# The Hartree energy of a modulated fcc metal: one term per star is wrong

## The wrong attempt

**Lecturer:** The calculation you are about to show me reaches a wrong energy. Write it out with its conventions, so that we can find the line at fault.

**Student:** I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. The electron number density is periodic,
$$n(\mathbf r)=\sum_{\mathbf G}n_{\mathbf G}\,e^{i\mathbf G\cdot\mathbf r},\qquad n_{\mathbf G}=\frac1\Omega\int_\Omega n(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r,$$
where $\Omega$ is the volume of the primitive cell. A uniform positive background cancels the mean density $n_0$. I write $V$ for the Hartree potential energy of an electron, and $E_H$ for the electrostatic energy per primitive cell of electrons plus background. My starting formulas are
$$V_{\mathbf G}=\frac{4\pi n_{\mathbf G}}{G^2}\quad(\mathbf G\neq0),\qquad E_H=2\pi\Omega\sum_{\mathbf G\neq0}\frac{|n_{\mathbf G}|^2}{G^2}.$$

**Lecturer:** And the crystal?

**Student:** A model fcc metal standing in for aluminium. Its cubic edge is an assumed $a=$ 4.0 Å, and it has an assumed 3 valence electrons per primitive cell. With $\Omega=a^3/4$ the mean density is 188 nm⁻³. The modulation has two real amplitudes: $n_{111}$, an assumed 0.02 of $n_0$, and $n_{200}$, an assumed 0.01 of $n_0$. Each amplitude is the coefficient $n_{\mathbf G}$ of every vector in its star. All other coefficients with $\mathbf G\neq0$ vanish.

**Lecturer:** Now the energy.

**Student:** With $g=2\pi/a$, the squared lengths are $3g^2$ for (111) and $4g^2$ for (200). There are two stars, so I have two terms:
$$E_{\text{wrong}}=2\pi\Omega\left[\frac{n_{111}^2}{3g^2}+\frac{n_{200}^2}{4g^2}\right]=\frac{a^5}{8\pi}\left[\frac{n_{111}^2}{3}+\frac{n_{200}^2}{4}\right].$$
That is 3.27 meV per primitive cell. I see nothing wrong with it.

## The symptom

**Lecturer:** Then compute the same energy without a reciprocal-space sum. What does your density look like in real space?

**Student:** With $X=gx$, $Y=gy$, $Z=gz$, the eight vectors $g(\pm1,\pm1,\pm1)$ and the six vectors of type $g(\pm2,0,0)$ add up to
$$S_{111}=8\cos X\cos Y\cos Z,\qquad S_{200}=2(\cos2X+\cos2Y+\cos2Z).$$
So the modulation is $\delta n=n-n_0=n_{111}S_{111}+n_{200}S_{200}$. At the origin it reaches $8n_{111}+6n_{200}$, which is 0.22 of the mean density. Since $|S_{111}|\le8$ and $|S_{200}|\le6$, the density stays positive everywhere.

**Lecturer:** And the potential?

**Student:** Each star function is an eigenfunction of the Laplacian, with eigenvalue $-3g^2$ or $-4g^2$. Hence
$$V(\mathbf r)=\frac{4\pi}{3g^2}\,n_{111}S_{111}+\frac{4\pi}{4g^2}\,n_{200}S_{200},$$
and this satisfies $\nabla^2V=-4\pi\,\delta n$.

**Lecturer:** Switch off the (200) part for a moment and evaluate $\frac12\int_\Omega V\,\delta n\,d^3r$.

**Student:** I need the mean of $S_{111}^2$. The cube holds four primitive cells, and the integrand has the lattice period, so the mean over the cube equals the mean over the primitive cell. Each squared cosine averages to $1/2$:
$$\langle S_{111}^2\rangle=8^2\left(\tfrac12\right)^3=8.$$
The energy is then
$$\frac12\,\Omega\,\frac{4\pi}{3g^2}\,n_{111}^2\cdot8=8\cdot2\pi\Omega\,\frac{n_{111}^2}{3g^2}.$$
That is eight times my (111) term.

**Lecturer:** That is the symptom. The same density and the same potential give two energies, and their ratio is the number of vectors in the star.

**Student:** Perhaps the integral has picked up some energy of the background.

**Lecturer:** The background is already inside $\delta n$, which is the electron density minus its mean. The mean of $S_{111}$ is zero, so no uniform charge is left over.

**Student:** Then let me define the energy my way, with one term per star, and keep the potential as it is.

**Lecturer:** The two are tied together. The energy is a quadratic functional of $\delta n$ with a symmetric kernel, so a small change $\eta(\mathbf r)$ of the density with zero mean changes it by $\int_\Omega V\,\eta\,d^3r$ to first order. Raise $n_{111}$ slightly: then $\eta$ is proportional to $S_{111}$, and the derivative must be
$$\frac{\partial E_H}{\partial n_{111}}=\int_\Omega V\,S_{111}\,d^3r=\Omega\,\frac{4\pi}{3g^2}\,n_{111}\cdot8.$$
Your expression has the derivative $4\pi\Omega n_{111}/(3g^2)$, too small by the same factor 8. Your energy and your potential do not belong to one functional.

## The faulty line

**Student:** So which line is it? The starting formula was correct.

**Lecturer:** It was. The fault is the step
$$\sum_{\mathbf G\neq0}\frac{|n_{\mathbf G}|^2}{G^2}\;\longrightarrow\;\sum_{\text{stars}}\frac{|n_{\text{star}}|^2}{G_{\text{star}}^2}\qquad\textbf{(wrong)}.$$
The left side runs over vectors and the right side over stars, and the number of vectors per star has been lost.

**Student:** But the eight vectors are equivalent by symmetry. Counting them all counts one wave eight times.

**Lecturer:** Symmetry makes their coefficients equal. It does not make the vectors equal. The waves $e^{i\mathbf G\cdot\mathbf r}$ for different $\mathbf G$ are orthogonal over the cell, and you used all eight of them to build $S_{111}$. A sum of eight orthogonal waves of equal amplitude has eight times the mean square of one.

## The mended derivation

**Student:** Then derive the formula from the start, so that I can see where each vector enters.

**Lecturer:** The premises are a periodic density, a neutralising uniform background and a periodic potential. Poisson's equation for the potential energy of an electron is
$$\nabla^2V(\mathbf r)=-4\pi\,[n(\mathbf r)-n_0].$$
Insert both Fourier series and compare the coefficients of $e^{i\mathbf G\cdot\mathbf r}$:
$$-G^2V_{\mathbf G}=-4\pi n_{\mathbf G}\quad\Rightarrow\quad V_{\mathbf G}=\frac{4\pi n_{\mathbf G}}{G^2}\qquad(\mathbf G\neq0).$$

**Student:** At $\mathbf G=0$ you divide by zero.

**Lecturer:** At $\mathbf G=0$ the equation reads $0=0$, because the background has removed the mean charge. The constant $V_0$ stays free, and I set it to zero. The choice does not touch the energy, since a constant potential multiplies a density $\delta n$ whose integral over the cell vanishes.

**Student:** And the energy?

**Lecturer:** Insert the two series into the real-space expression:
$$E_H=\frac12\int_\Omega V\,\delta n\,d^3r=\frac12\sum_{\mathbf G\neq0}\sum_{\mathbf G'\neq0}V_{\mathbf G}\,n_{\mathbf G'}\int_\Omega e^{i(\mathbf G+\mathbf G')\cdot\mathbf r}\,d^3r.$$
The integral is $\Omega$ if $\mathbf G'=-\mathbf G$ and zero otherwise. The density is real, so $n_{-\mathbf G}=n_{\mathbf G}^*$, and
$$E_H=\frac\Omega2\sum_{\mathbf G\neq0}V_{\mathbf G}\,n_{\mathbf G}^*=2\pi\Omega\sum_{\mathbf G\neq0}\frac{|n_{\mathbf G}|^2}{G^2}.$$
In SI units the factor $4\pi$ in $V_{\mathbf G}$ becomes $e^2/\varepsilon_0$, and the factor $2\pi$ in $E_H$ becomes $e^2/(2\varepsilon_0)$.

**Student:** There is my objection. The sum pairs $\mathbf G$ with $-\mathbf G$, and the two make a single cosine. I should count four vectors for (111) and three for (200).

**Lecturer:** Test it on one pair. Let $n_{\mathbf G}=|n_{\mathbf G}|e^{i\varphi}$. The pair gives the real wave $2|n_{\mathbf G}|\cos(\mathbf G\cdot\mathbf r+\varphi)$. What is its mean square?

**Student:** Four times $|n_{\mathbf G}|^2$ times one half, so $2|n_{\mathbf G}|^2$.

**Lecturer:** Two terms, one for $\mathbf G$ and one for $-\mathbf G$. If you leave out $-\mathbf G$, you get half of the energy.

**Student:** Isn't the factor $\frac12$ in front of the integral there to stop $\mathbf G$ and $-\mathbf G$ from being counted twice?

**Lecturer:** No. That $\frac12$ belongs to pairs of charge elements in real space: the element at $\mathbf r$ acting on the one at $\mathbf r'$ and the reverse are a single interaction. It has already turned $4\pi$ into $2\pi$. If you want to sum over one member of each pair $\pm\mathbf G$, the prefactor must go back up:
$$E_H=4\pi\Omega\sum_{\text{one of each }\pm\mathbf G}\frac{|n_{\mathbf G}|^2}{G^2}.$$

**Student:** Suppose I move the origin. The coefficients become complex, with different phases inside one star. Couldn't the eight terms then cancel in part?

**Lecturer:** Replacing $n(\mathbf r)$ by $n(\mathbf r-\mathbf t)$ multiplies $n_{\mathbf G}$ by $e^{-i\mathbf G\cdot\mathbf t}$. The energy contains $n_{\mathbf G}n_{-\mathbf G}=|n_{\mathbf G}|^2$, where this phase drops out. All eight terms stay positive and equal.

**Student:** Then with $m_s$ vectors in star $s$, I should write
$$E_H=2\pi\Omega\sum_s m_s\frac{|n_s|^2}{G_s^2}.$$

**Lecturer:** Yes, provided that $|n_{\mathbf G}|$ is the same for all vectors of the star. If it is not, add the vectors one by one. For our crystal $m_{111}=8$ and $m_{200}=6$, so
$$E_H=2\pi\Omega\left[\frac{8n_{111}^2}{3g^2}+\frac{6n_{200}^2}{4g^2}\right]=\frac{a^5}{8\pi}\left[\frac{8}{3}n_{111}^2+\frac{3}{2}n_{200}^2\right].$$

**Student:** And the real-space integral agrees for both stars together?

**Lecturer:** It does. The mean of $S_{200}^2$ is $4\cdot3\cdot\frac12=6$, because the products of cosines along different axes average to zero. The mean of $S_{111}S_{200}$ is zero, because the two stars share no vector. So $\frac12\int_\Omega V\,\delta n\,d^3r$ gives the same bracket.

**Student:** One more try. Could there be a convention in which one term per star is right?

**Lecturer:** There is, with different coefficients. Expand the density in normalised star functions,
$$\delta n=\sum_s d_s\,\frac{1}{\sqrt{m_s}}\sum_{\mathbf G\in s}e^{i\mathbf G\cdot\mathbf r},\qquad d_s=\sqrt{m_s}\,n_s.$$
Then $|d_s|^2=m_s|n_s|^2$, and the energy is $2\pi\Omega\sum_s|d_s|^2/G_s^2$ with no further weight. You put $n_s$ where this formula needs $d_s$.

## The size of the error

**Student:** How far off was I for the model metal?

**Lecturer:** Here are the contributions per primitive cell.

| Star | Vectors | One term per star (wrong), meV | $-\mathbf G$ omitted (wrong), meV | Full sum, meV |
|---|---|---|---|---|
| (111) | 8 | 2.75 | 11.0 | 22.0 |
| (200) | 6 | 0.516 | 1.55 | 3.09 |
| Total | 14 | 3.27 | 12.5 | 25.1 |

Your total falls short by 21.8 meV per primitive cell, which is 87.0 % of the correct value. Leaving out $-\mathbf G$ loses half. These energies belong to the model with its assumed edge, electron number and amplitudes.

**Student:** Then I can keep my program and multiply its result by a constant.

**Lecturer:** By which constant? Call your two terms $w_{111}=n_{111}^2/3$ and $w_{200}=n_{200}^2/4$. The correction factor is
$$\frac{E_H}{E_{\text{wrong}}}=\frac{8w_{111}+6w_{200}}{w_{111}+w_{200}}.$$
This is a weighted mean of 8 and 6. Here it equals 7.68, and it changes with the ratio of the amplitudes.

**Student:** A factor between 6 and 8 would at least leave the order of two densities intact.

**Lecturer:** Compare two. Density A has a (111) modulation alone, with amplitude $\nu$. Density B has a (200) modulation alone, with amplitude $5\nu/4$. Take the energies in units of $a^5\nu^2/(8\pi)$.

**Student:** With one term per star, A has 0.333 and B has 0.391. So B lies higher.

**Lecturer:** And with the multiplicities?

**Student:** A has 8 times its value, 2.67, and B has 6 times its value, 2.34. Now A lies higher. The slip has reversed the order.

The plot below shows the energy of B divided by that of A as the amplitude of B varies, with the cubic edge $a$ and the amplitude $\nu$ of A held fixed. With one term per star, B overtakes A at an amplitude of 1.15 $\nu$, but in the full sum only at 1.33 $\nu$. Between these two amplitudes the order comes out reversed, and our $5\nu/4$ lies in that interval.

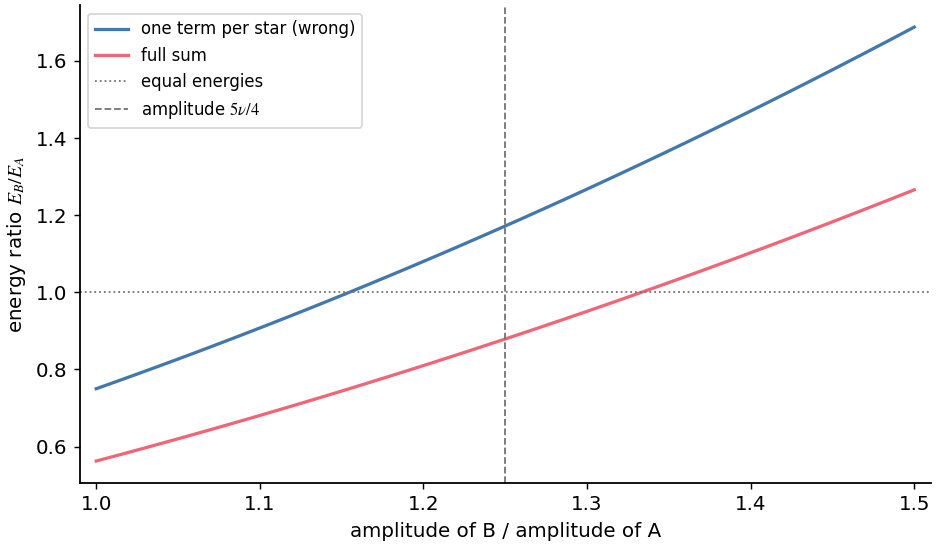

**Lecturer:** So no common factor repairs the sum. The weight $m_s$ has to stand inside it, star by star:
$$E_H=2\pi\Omega\sum_s m_s\frac{|n_s|^2}{G_s^2},\qquad m_{111}=8,\quad m_{200}=6.$$